\section*{When antiphase anchor forces do not quite cancel}

Two gyroscope masses that vibrate in antiphase, normal to a thin die, push on it through two anchors with opposite forces. If the forces have equal peak value $F$ and the anchors are a distance $d$ apart, the die carries away the mean power
\begin{equation}
P_{\mathrm{bal}}=F^2Y_0\,[1-J_0(kd)],\qquad Y_0=\frac{1}{8\sqrt{Bm}},
\label{eq:balanced}
\end{equation}
where $B$ is the bending stiffness of the die, $m$ its mass per area, $k$ the flexural wavenumber and $J_0$ the Bessel function of order zero. For small $kd$ the bracket becomes $(kd)^2/4$, so closer anchors radiate less.

The assumption examined here is the balance of the two forces: equal amplitudes and a phase difference of exactly half a cycle. Dropping it adds a term that survives when $d$ goes to zero.

\subsection*{Premises and the plate response}

The die is modelled as an infinite, uniform, isotropic thin plate in vacuum, with bending as its only deformation. The anchors exert point forces normal to the plate and no moments. Other forces on the die, such as the reaction to the drive, are left out. Harmonic quantities are real parts of complex peak amplitudes times $e^{i\omega t}$.

A force $F_1$ at the origin produces a displacement amplitude $w$ that obeys
\begin{equation}
B\nabla^4w-m\omega^2w=F_1\,\delta(\mathbf r),\qquad k^4=\frac{m\omega^2}{B}.
\end{equation}
A two-dimensional Fourier transform gives
\begin{equation}
w(r)=\frac{F_1}{2\pi B}\int_0^\infty\frac{q\,J_0(qr)}{q^4-k^4+i0}\,dq .
\end{equation}
The term $+i0$ is the limit of a vanishing material loss, $B\to B(1+i\eta)$ with $\eta\to0^+$, and it selects outgoing waves.

Power depends on the part of the velocity $v=i\omega w$ in phase with the force. The imaginary part of the fraction $1/(q^4-k^4+i0)$ is $-\pi\delta(q^4-k^4)$, which equals $-\pi\delta(q-k)/(4k^3)$ for positive $q$. With the transfer mobility $Y(r)=v(r)/F_1$ this yields
\begin{equation}
\operatorname{Re}Y(r)=\frac{\omega}{8Bk^2}J_0(kr)=Y_0J_0(kr),
\label{eq:mobility}
\end{equation}
because $Bk^2=\omega\sqrt{Bm}$.

\subsection*{Where the balance enters}

Let the anchor forces be $F_1$ and $F_2$, both complex. Each anchor moves under both forces, so $v_1=Y(0)F_1+Y(d)F_2$, and $v_2$ follows by exchanging the labels. The mean input power is $\tfrac12\operatorname{Re}(F_1^*v_1+F_2^*v_2)$. In the limit of vanishing loss, flexural waves carry this power away:
\begin{equation}
P=\frac{Y_0}{2}\left[|F_1|^2+|F_2|^2+2J_0(kd)\operatorname{Re}(F_1F_2^*)\right].
\label{eq:general}
\end{equation}

The balance enters at this point. Setting $F_1=F$ and $F_2=-F$ turns the first two terms into $2F^2$ and the last into $-2F^2J_0(kd)$, which gives equation~(\ref{eq:balanced}). The cancellation at small $kd$ therefore needs two things: equal magnitudes and a product $F_1F_2^*$ that is real and negative.

\subsection*{The correction}

Split the forces into an opposed part and a net part:
\begin{equation}
F_1=F+\frac S2,\qquad F_2=-F+\frac S2 .
\end{equation}
Here $F=(F_1-F_2)/2$, made real and positive by the choice of time origin, and $S=F_1+F_2$ is the net force on the die. The complex imbalance is $\sigma=S/F$. The two combinations needed are
\begin{align}
|F_1|^2+|F_2|^2&=2F^2+\tfrac12|S|^2,\\
\operatorname{Re}(F_1F_2^*)&=-F^2+\tfrac14|S|^2 .
\end{align}
Terms linear in $S$ cancel in the first line. In the second they form $F(S^*-S)/2$, which is imaginary and drops out. Substitution into equation~(\ref{eq:general}) gives
\begin{equation}
P=F^2Y_0\left\{[1-J_0(kd)]+\frac{|\sigma|^2}{4}[1+J_0(kd)]\right\}.
\label{eq:corrected}
\end{equation}
This holds for any $\sigma$ under the stated plate premises. The first bracket is the balanced result, and the second term is the correction.

The waves far away show why the two parts add without interference. In a direction at angle $\varphi$ to the anchor line, with $\alpha=\tfrac12kd\cos\varphi$, the wave amplitude is proportional to $S\cos\alpha+2iF\sin\alpha$. The cross term in its squared magnitude contains $\sin\alpha\cos\alpha$, which changes sign when $\varphi$ becomes $\pi-\varphi$, so it averages to zero over all directions. The averages of $\sin^2\alpha$ and $\cos^2\alpha$ are $[1\mp J_0(kd)]/2$, and they reproduce the two brackets.

For small $kd$ the leading terms are
\begin{equation}
P\simeq F^2Y_0\left[\frac{(kd)^2}{4}+\frac{|\sigma|^2}{2}\right].
\label{eq:small}
\end{equation}
The ratio of the correction to the balanced power is
\begin{equation}
\Delta=\frac{|\sigma|^2}{4}\,\frac{1+J_0(kd)}{1-J_0(kd)}\simeq\frac{2|\sigma|^2}{(kd)^2}.
\label{eq:ratio}
\end{equation}
A small imbalance must thus be compared with $kd$, not with one.

The choice of reference force matters. If the force at anchor 1 is the reference and $F_2=-(1-e)F_1$ with real $e$, equation~(\ref{eq:general}) becomes
\begin{equation}
P=|F_1|^2Y_0\left\{(1-e)[1-J_0(kd)]+\frac{e^2}{2}\right\}.
\end{equation}
The linear term in $e$ rescales the balanced radiation and vanishes with it as $d\to0$. The quadratic term remains.

\subsection*{From amplitude and phase errors to $\sigma$}

Let the force amplitudes be $A(1\pm\varepsilon/2)$, and let the phase differ from antiphase by $\theta$:
\begin{equation}
F_1=A\left(1+\frac\varepsilon2\right)e^{i\theta/2},\quad
F_2=-A\left(1-\frac\varepsilon2\right)e^{-i\theta/2}.
\end{equation}
A common phase factor changes neither $|S|$ nor $|F_1-F_2|$, so these forms can be used directly. With $t=\tan(\theta/2)$,
\begin{equation}
|\sigma|^2=\frac{4|F_1+F_2|^2}{|F_1-F_2|^2}
=\frac{\varepsilon^2+4t^2}{1+\varepsilon^2t^2/4}\simeq\varepsilon^2+\theta^2 ,
\label{eq:sigma}
\end{equation}
where the last form is the leading order for small errors and $\theta$ is in radians. Amplitude and phase errors add in quadrature, so trimming the amplitudes leaves the phase contribution in place.

\subsection*{Size of the correction on a thin die}

Take a model die of thickness $h=$ 0.1 mm, with anchors $d=$ 0.4 mm apart and a vibration frequency of 20 kHz. The assumed material parameters are Young's modulus $E=$ 150 GPa, Poisson ratio $\nu=$ 0.25 and density $\rho=$ 2500 kg/m$^3$. The assumed errors are $\varepsilon=$ 0.1 and $\theta=$ 0.05 rad. All results below belong to this model.

From $B=Eh^3/[12(1-\nu^2)]$ and $m=\rho h$ the steps are:
\begin{itemize}
\item bending stiffness $B=$ 0.0133 N\,m and mass per area $m=$ 0.250 kg/m$^2$;
\item wavenumber $k=$ 0.738 mm$^{-1}$, hence $kd=$ 0.295;
\item point mobility $Y_0=$ 2.17 s/kg;
\item imbalance $|\sigma|=$ 0.112 from equation~(\ref{eq:sigma}).
\end{itemize}

In units of $F^2Y_0$, the balanced term is 0.0216 and the correction is 0.00618. The correction therefore raises the radiated power by 28.6\%. With the amplitudes trimmed to $\varepsilon=0$ and the phase error unchanged, the increase would be 5.71\%.

The same errors have different weight at other anchor spacings:

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (mm) & $kd$ & balanced term & correction & $\Delta$ \\
\hline
0.1 & 0.0738 & 0.00136 & 0.00625 & 4.59 \\
0.2 & 0.148 & 0.00543 & 0.00623 & 1.15 \\
0.4 & 0.295 & 0.0216 & 0.00618 & 0.286 \\
0.8 & 0.590 & 0.0852 & 0.00598 & 0.0702 \\
\hline
\end{tabular}
\end{center}

At the two smallest spacings the correction exceeds the balanced term. The two are equal when
\begin{equation}
J_0(kd_\times)=\frac{1-|\sigma|^2/4}{1+|\sigma|^2/4},\qquad kd_\times\simeq\sqrt2\,|\sigma| ,
\end{equation}
which gives $d_\times=$ 0.214 mm here. By equation~(\ref{eq:small}), the total power at this spacing is about twice its limit for $d\to0$. Moving the anchors closer than $d_\times$ can thus gain about a factor of two, however small the spacing becomes.

As the anchors move closer than $d_\times$, the total power levels off at the nearly constant correction, while the balanced term keeps falling; at wide spacings the total follows the balanced term. The plot shows both terms and their sum in units of $F^2Y_0$ against the anchor spacing, for the model die of thickness 0.1 mm at 20 kHz with the errors held at $\varepsilon=$ 0.1 and $\theta=$ 0.05 rad.

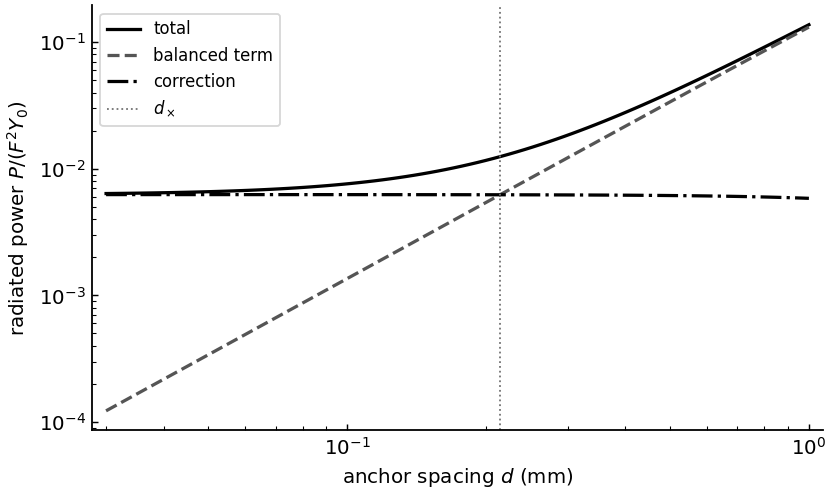

\subsection*{Effect on the quality factor}

Let each mass $M$ hang on a suspension of stiffness $M\omega^2$, and let the anchor displacement be dropped against that of the mass when the stored energy is computed. A suspension force of peak value $|F_i|$ then corresponds to an energy $|F_i|^2/(2M\omega^2)$. The sum for both masses is
\begin{equation}
W=\frac{F^2}{M\omega^2}\left(1+\frac{|\sigma|^2}{4}\right).
\end{equation}
The quality factor set by radiation alone is $Q=\omega W/P$, or
\begin{equation}
Q=\frac{1+|\sigma|^2/4}{M\omega Y_0\left\{[1-J_0(kd)]+\tfrac14|\sigma|^2[1+J_0(kd)]\right\}} .
\end{equation}
The force level has cancelled. For an assumed mass $M=$ 2 × 10⁻⁸ kg, the balanced pair has $Q=$ 8490, and the pair with the assumed errors has $Q=$ 6620.

\subsection*{Using the correction in a layout}

Equation~(\ref{eq:ratio}) can be turned into a matching requirement. If the correction may add at most a fraction $\Delta_{\max}$ to the balanced power, then
\begin{equation}
|\sigma|\le2\sqrt{\Delta_{\max}\,\frac{1-J_0(kd)}{1+J_0(kd)}} .
\end{equation}
For $\Delta_{\max}=$ 10\% at the spacing of 0.4 mm, the limit is $|\sigma|=$ 0.0662. With no phase error $|\sigma|=|\varepsilon|$, so this is the allowed relative difference between the force amplitudes.

The dependence on the die follows from $k^2=(\omega/h)\sqrt{12\rho(1-\nu^2)/E}$. For small $kd$,
\begin{equation}
\Delta\simeq\frac{2|\sigma|^2h}{\omega d^2}\sqrt{\frac{E}{12\rho(1-\nu^2)}} .
\end{equation}
Halving the spacing makes the relative correction four times as large, and doubling the thickness doubles it. At fixed forces a thicker die still radiates less: $Y_0$ scales as $h^{-2}$, so the imbalance term falls as $h^{-2}$ and the balanced term as $h^{-3}$. The tighter the anchors and the thicker the die, the more the remaining loss is set by force matching.